## Flat-band voltage of a bilayer gate stack with fixed charge

Charged defects in a gate dielectric shift the flat-band voltage by an amount that depends on where they sit. Consider a planar stack of silicon, an SiO$_2$ interface layer of thickness $t_\text{ox}$ and permittivity $\varepsilon_\text{ox}$, a high-permittivity layer of thickness $t_\text{hk}$ and permittivity $\varepsilon_\text{hk}$, and a metal gate. The permittivities are absolute, that is, they include $\varepsilon_0$. The fixed charge consists of

- a sheet $Q_1$ (charge per area) at the Si/SiO$_2$ interface,
- a sheet $Q_2$ at the SiO$_2$/high-permittivity interface,
- a uniform volume density $\rho$ in the high-permittivity layer.

With the equivalent oxide thickness

$$\text{EOT}=t_\text{ox}+\frac{\varepsilon_\text{ox}}{\varepsilon_\text{hk}}\,t_\text{hk},$$

the flat-band voltage is

$$V_\text{fb}=\phi_\text{ms}-\frac{Q_1\,\text{EOT}}{\varepsilon_\text{ox}}-\frac{Q_2\,t_\text{hk}}{\varepsilon_\text{hk}}-\frac{\rho\,t_\text{hk}^2}{2\varepsilon_\text{hk}} .$$

Two derivations follow. The first constructs the field of the actual charge. The second obtains the voltage from a reciprocity theorem and an auxiliary state without fixed charge.

### Conventions and the voltage to be found

The coordinate $x$ runs from the silicon to the gate. The Si/SiO$_2$ interface is at $x=0$, the inner dielectric interface at $x=t_\text{ox}$, and the gate surface at $x=L=t_\text{ox}+t_\text{hk}$. The electrostatic potential is $\psi$, the field is $E=-d\psi/dx$, and the displacement is $D=\varepsilon E$. The elementary charge $q$ is positive, and $Q_1$, $Q_2$ and $\rho$ carry their own signs. Charge in interface traps at $x=0$ is counted in $Q_1$ with the occupation it has at flat band.

The gate voltage $V_G$ is measured relative to the silicon contact. It fixes the difference of the Fermi levels:

$$qV_G=E_{F,\text{s}}-E_{F,\text{m}} .$$

Let $W_\text{m}$ and $W_\text{s}$ be the work functions of the gate and the silicon, written as energies. The silicon is uniformly doped, and at flat band its potential is constant and equal to $\psi(0)$. Without dipole steps at the interfaces, the local vacuum level is $-q\psi$ throughout the stack, so

$$E_{F,\text{m}}=-q\psi(L)-W_\text{m},\qquad E_{F,\text{s}}=-q\psi(0)-W_\text{s}.$$

Subtraction gives

$$V_\text{fb}=\phi_\text{ms}+\Delta\psi,\qquad \phi_\text{ms}=\frac{W_\text{m}-W_\text{s}}{q},\qquad \Delta\psi=\psi(L)-\psi(0).$$

Here $\phi_\text{ms}$ is a voltage. The remaining task is to find $\Delta\psi$ when the silicon is at flat band.

### First derivation: Gauss's law from the silicon side

At flat band the potential in the silicon is constant, so $D=0$ for $x<0$. In one dimension Gauss's law reads $dD/dx=\rho_\text{tot}(x)$. A sheet of charge $Q$ therefore raises $D$ by $Q$ as $x$ passes through it.

**Displacement.** Crossing the sheet at $x=0$ gives

$$D=Q_1\qquad (0<x<t_\text{ox}).$$

The SiO$_2$ layer contains no volume charge, so this value holds throughout the layer. Crossing the second sheet adds $Q_2$, and the volume density then adds charge in proportion to the depth $y=x-t_\text{ox}$:

$$D=Q_1+Q_2+\rho y\qquad (0<y<t_\text{hk}).$$

The field vanishes inside the metal. The sheet charge on the gate surface must therefore bring $D$ back to zero:

$$Q_G=-(Q_1+Q_2+\rho t_\text{hk}).$$

**Potential.** Since $d\psi/dx=-D/\varepsilon$, integration across both layers gives

$$\Delta\psi=-\int_0^{t_\text{ox}}\frac{Q_1}{\varepsilon_\text{ox}}\,dx-\int_0^{t_\text{hk}}\frac{Q_1+Q_2+\rho y}{\varepsilon_\text{hk}}\,dy .$$

The integrals are elementary:

$$\Delta\psi=-\frac{Q_1t_\text{ox}}{\varepsilon_\text{ox}}-\frac{(Q_1+Q_2)\,t_\text{hk}}{\varepsilon_\text{hk}}-\frac{\rho t_\text{hk}^2}{2\varepsilon_\text{hk}} .$$

**Grouping.** The charge $Q_1$ appears in two terms, because its field lines to the gate cross both layers. Its total coefficient is

$$\frac{t_\text{ox}}{\varepsilon_\text{ox}}+\frac{t_\text{hk}}{\varepsilon_\text{hk}}=\frac{1}{\varepsilon_\text{ox}}\left(t_\text{ox}+\frac{\varepsilon_\text{ox}}{\varepsilon_\text{hk}}t_\text{hk}\right)=\frac{\text{EOT}}{\varepsilon_\text{ox}} .$$

Insertion into $V_\text{fb}=\phi_\text{ms}+\Delta\psi$ gives the stated result.

### Second derivation: reciprocity with an uncharged stack

This route compares two electrostatic states of the same pair of dielectric layers.

**State A** is the actual flat-band state. It contains $Q_1$, $Q_2$, $\rho$ and the gate charge $Q_G$. Its displacement vanishes in the silicon and in the metal.

**State B** is an auxiliary state without fixed charge. It has a sheet $+\sigma$ at the gate plane $x=L$ and a sheet $-\sigma$ at the silicon plane $x=0$. Its displacement vanishes outside these planes.

**The reciprocity theorem.** Let $\rho_A(x)$ and $\rho_B(x)$ denote the complete charge densities, with sheets included as delta functions. The integrals run from just below $x=0$ to just above $x=L$. Gauss's law and integration by parts give

$$\int\rho_A\psi_B\,dx=\int\frac{dD_A}{dx}\,\psi_B\,dx=\Big[D_A\psi_B\Big]-\int D_A\frac{d\psi_B}{dx}\,dx .$$

The boundary term is zero because $D_A$ vanishes beyond both planes. With $d\psi_B/dx=-D_B/\varepsilon$,

$$\int\rho_A\psi_B\,dx=\int_0^L\frac{D_AD_B}{\varepsilon}\,dx .$$

The right side is unchanged when A and B are exchanged, and $D_B$ also vanishes beyond both planes. The same steps with the labels exchanged therefore give

$$\int\rho_A\psi_B\,dx=\int\rho_B\psi_A\,dx .$$

**Potential of state B.** Between the planes $D_B=-\sigma$, hence $d\psi_B/dx=\sigma/\varepsilon$. Choose $\psi_B(L)=0$. The choice is free: state A is neutral as a whole, so a constant added to $\psi_B$ leaves $\int\rho_A\psi_B\,dx$ unchanged. Integration back from the gate gives

$$\psi_B=-\sigma\,\frac{t_\text{hk}-y}{\varepsilon_\text{hk}}\quad\text{in the high-permittivity layer},$$

$$\psi_B(t_\text{ox})=-\frac{\sigma t_\text{hk}}{\varepsilon_\text{hk}},\qquad \psi_B(0)=-\sigma\left(\frac{t_\text{hk}}{\varepsilon_\text{hk}}+\frac{t_\text{ox}}{\varepsilon_\text{ox}}\right)=-\frac{\sigma\,\text{EOT}}{\varepsilon_\text{ox}} .$$

**The two sides of the theorem.** The gate charge $Q_G$ sits where $\psi_B=0$ and drops out. The left side is

$$\int\rho_A\psi_B\,dx=-\sigma\left[\frac{Q_1\,\text{EOT}}{\varepsilon_\text{ox}}+\frac{Q_2t_\text{hk}}{\varepsilon_\text{hk}}+\rho\int_0^{t_\text{hk}}\frac{t_\text{hk}-y}{\varepsilon_\text{hk}}\,dy\right],$$

and the remaining integral equals $t_\text{hk}^2/(2\varepsilon_\text{hk})$. State B has charge on the two outer planes alone, so the right side is

$$\int\rho_B\psi_A\,dx=\sigma\psi_A(L)-\sigma\psi_A(0)=\sigma\,\Delta\psi .$$

Division by $\sigma$ yields

$$\Delta\psi=-\frac{Q_1\,\text{EOT}}{\varepsilon_\text{ox}}-\frac{Q_2t_\text{hk}}{\varepsilon_\text{hk}}-\frac{\rho t_\text{hk}^2}{2\varepsilon_\text{hk}} ,$$

and $V_\text{fb}=\phi_\text{ms}+\Delta\psi$ is again the stated result. The factor multiplying each sheet charge is $-1/C$, where $C$ is the capacitance per area between the plane of that sheet and the gate.

### What each route assumes

Both derivations share these premises:

1. The layers are planar, and all charges are uniform along the layers.
2. The silicon is uniformly doped and has no field at flat band.
3. Each dielectric has a constant permittivity, with $D=\varepsilon E$ at each point.
4. The interfaces carry no dipole steps. If they do, and the steps raise the potential from silicon to gate by a total $\Delta_\text{d}$, then $\Delta_\text{d}$ adds to $\Delta\psi$ and hence to $V_\text{fb}$.

The routes use the third premise differently.

**The Gauss route** obtains $D(x)$ from the charge and the condition $D=0$ in the silicon. The permittivity enters afterwards, when $D$ is converted to $E$. If the layers instead obeyed local relations $E=f_\text{ox}(D)$ and $E=f_\text{hk}(D)$, the same displacement would give

$$\Delta\psi=-t_\text{ox}f_\text{ox}(Q_1)-\int_0^{t_\text{hk}}f_\text{hk}(Q_1+Q_2+\rho y)\,dy .$$

Linearity is thus needed for the separation into one term per charge, but not for the method. The condition $D=0$ in the metal determines $Q_G$ and does not enter $\Delta\psi$.

**The reciprocity route** needs linearity from the start. The theorem rests on the symmetric integrand $D_AD_B/\varepsilon$, which requires the same permittivity in both states. The proof also uses vanishing displacement beyond both outer planes. In return, the field of the fixed charge is never calculated. State B is a mathematical comparison state, so the silicon need not be able to realise it at flat band.

Neither derivation assumes that the charges stay the same when a thickness changes. That premise enters when stacks of different thickness are compared.

### Consequences for a thickness series

Let $t_\text{hk}$ vary while $t_\text{ox}$, $\phi_\text{ms}$, $Q_1$, $Q_2$ and $\rho$ stay fixed. In powers of $t_\text{hk}$ the result reads

$$V_\text{fb}=\left(\phi_\text{ms}-\frac{Q_1t_\text{ox}}{\varepsilon_\text{ox}}\right)-\frac{Q_1+Q_2}{\varepsilon_\text{hk}}\,t_\text{hk}-\frac{\rho}{2\varepsilon_\text{hk}}\,t_\text{hk}^2 .$$

The series determines three combinations: the intercept, the sum $Q_1+Q_2$, and $\rho$. It cannot separate $Q_1$ from $Q_2$. The replacements

$$Q_1\to Q_1+\delta,\qquad Q_2\to Q_2-\delta,\qquad \phi_\text{ms}\to\phi_\text{ms}+\frac{\delta\,t_\text{ox}}{\varepsilon_\text{ox}}$$

leave $V_\text{fb}$ unchanged at every $t_\text{hk}$. A change of $t_\text{ox}$ at fixed $t_\text{hk}$ removes the ambiguity, because then

$$\frac{\partial V_\text{fb}}{\partial t_\text{ox}}=-\frac{Q_1}{\varepsilon_\text{ox}} .$$

When the series is plotted against EOT, $d\,\text{EOT}=(\varepsilon_\text{ox}/\varepsilon_\text{hk})\,dt_\text{hk}$ gives the slope

$$\frac{dV_\text{fb}}{d\,\text{EOT}}=-\frac{Q_1+Q_2+\rho t_\text{hk}}{\varepsilon_\text{ox}}=\frac{Q_G}{\varepsilon_\text{ox}} .$$

The local slope measures the gate charge at flat band. If $\rho$ and $Q_1+Q_2$ have opposite signs, the slope vanishes at

$$t^*=-\frac{Q_1+Q_2}{\rho} .$$

For three equally spaced thicknesses $t-d$, $t$, $t+d$ with flat-band voltages $V_-$, $V_0$, $V_+$, the quadratic form gives

$$\rho=-\varepsilon_\text{hk}\frac{V_+-2V_0+V_-}{d^2},\qquad Q_1+Q_2=-\varepsilon_\text{hk}\frac{V_+-V_-}{2d}-\rho t .$$

### A model series

Take a model stack in the order TiN/HfO$_2$/SiO$_2$/Si with an interface layer of 1 nm. Its parameters are assumed: relative permittivities 3.9 for the interface layer and 20 for the high-permittivity layer, $\phi_\text{ms}$ = −0.4 V, $Q_1/q$ = 10¹² cm$^{-2}$, $Q_2/q$ = 5 × 10¹² cm$^{-2}$, and $\rho/q$ = -1.5 × 10¹⁹ cm$^{-3}$. The results below belong to this model. The three middle columns list the contributions of the charges to $V_\text{fb}$.

| $t_\text{hk}$ (nm) | EOT (nm) | $Q_1$ term (V) | $Q_2$ term (V) | $\rho$ term (V) | $V_\text{fb}$ (V) |
|---|---|---|---|---|---|
| 2 | 1.39 | -0.0645 | -0.0905 | 0.0271 | -0.5278 |
| 3 | 1.58 | -0.0735 | -0.1357 | 0.0611 | -0.5482 |
| 4 | 1.78 | -0.0826 | -0.1810 | 0.1086 | -0.5550 |
| 5 | 1.98 | -0.0916 | -0.2262 | 0.1696 | -0.5482 |
| 6 | 2.17 | -0.1007 | -0.2714 | 0.2443 | -0.5278 |

The minimum lies at $t^*$ = 4 nm, where the gate charge at flat band is zero. The stacks with 3 nm and 5 nm lie symmetrically about it and have equal flat-band voltages. A straight line through these two points has zero slope and would suggest $Q_1+Q_2=0$, although the model contains $(Q_1+Q_2)/q$ = 6.00 × 10¹² cm$^{-2}$. The third thickness reveals the curvature.

The straight line through the stacks with 3 nm and 5 nm misses the minimum between them, as the plot of $V_\text{fb}$ against $t_\text{hk}$ shows for $t_\text{ox}$ = 1 nm, with $\phi_\text{ms}$, $Q_1$, $Q_2$ and $\rho$ fixed at their model values. The curve falls to its minimum and rises again, and the stack with 4 nm lies 6.8 mV below the line.

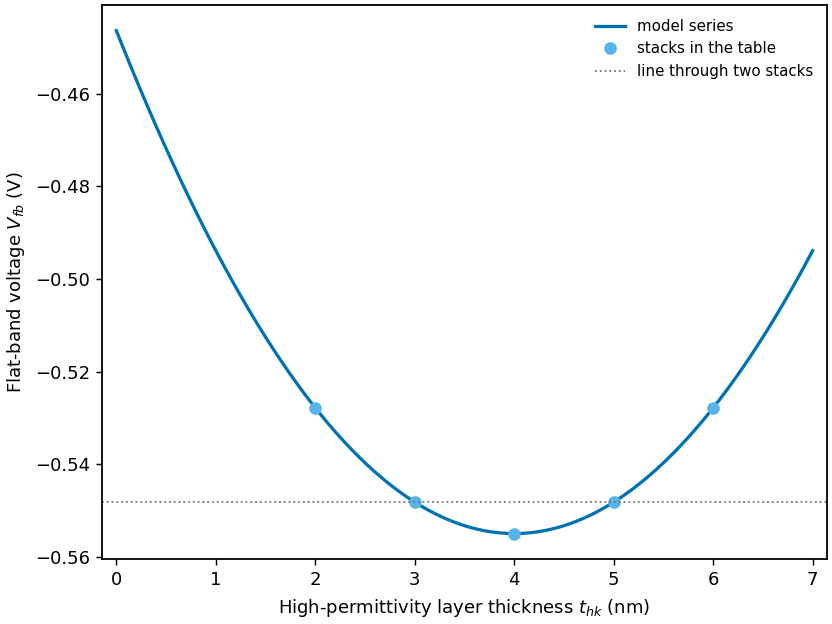

Apply the three-point formulas to the stacks with 4, 5 and 6 nm. They return $\rho/q$ = −1.50 × 10¹⁹ cm$^{-3}$ and $(Q_1+Q_2)/q$ = 6.00 × 10¹² cm$^{-2}$, as they must. Extrapolation to $t_\text{hk}=0$ gives the intercept -0.4464 V, which differs from $\phi_\text{ms}$ by the contribution $-Q_1t_\text{ox}/\varepsilon_\text{ox}$ = -0.0464 V.

To isolate $Q_1$, compare two stacks with the same $t_\text{hk}$ of 4 nm and interface layers of 1 nm and 2 nm. With the charges and $\phi_\text{ms}$ unchanged, the thicker interface layer shifts the flat-band voltage by -0.0464 V. Multiplying this shift by $-\varepsilon_\text{ox}$ and dividing by the thickness difference returns $Q_1/q$ = 1.00 × 10¹² cm$^{-2}$. The value of $Q_2$ then follows from the sum, and $\phi_\text{ms}$ from the intercept.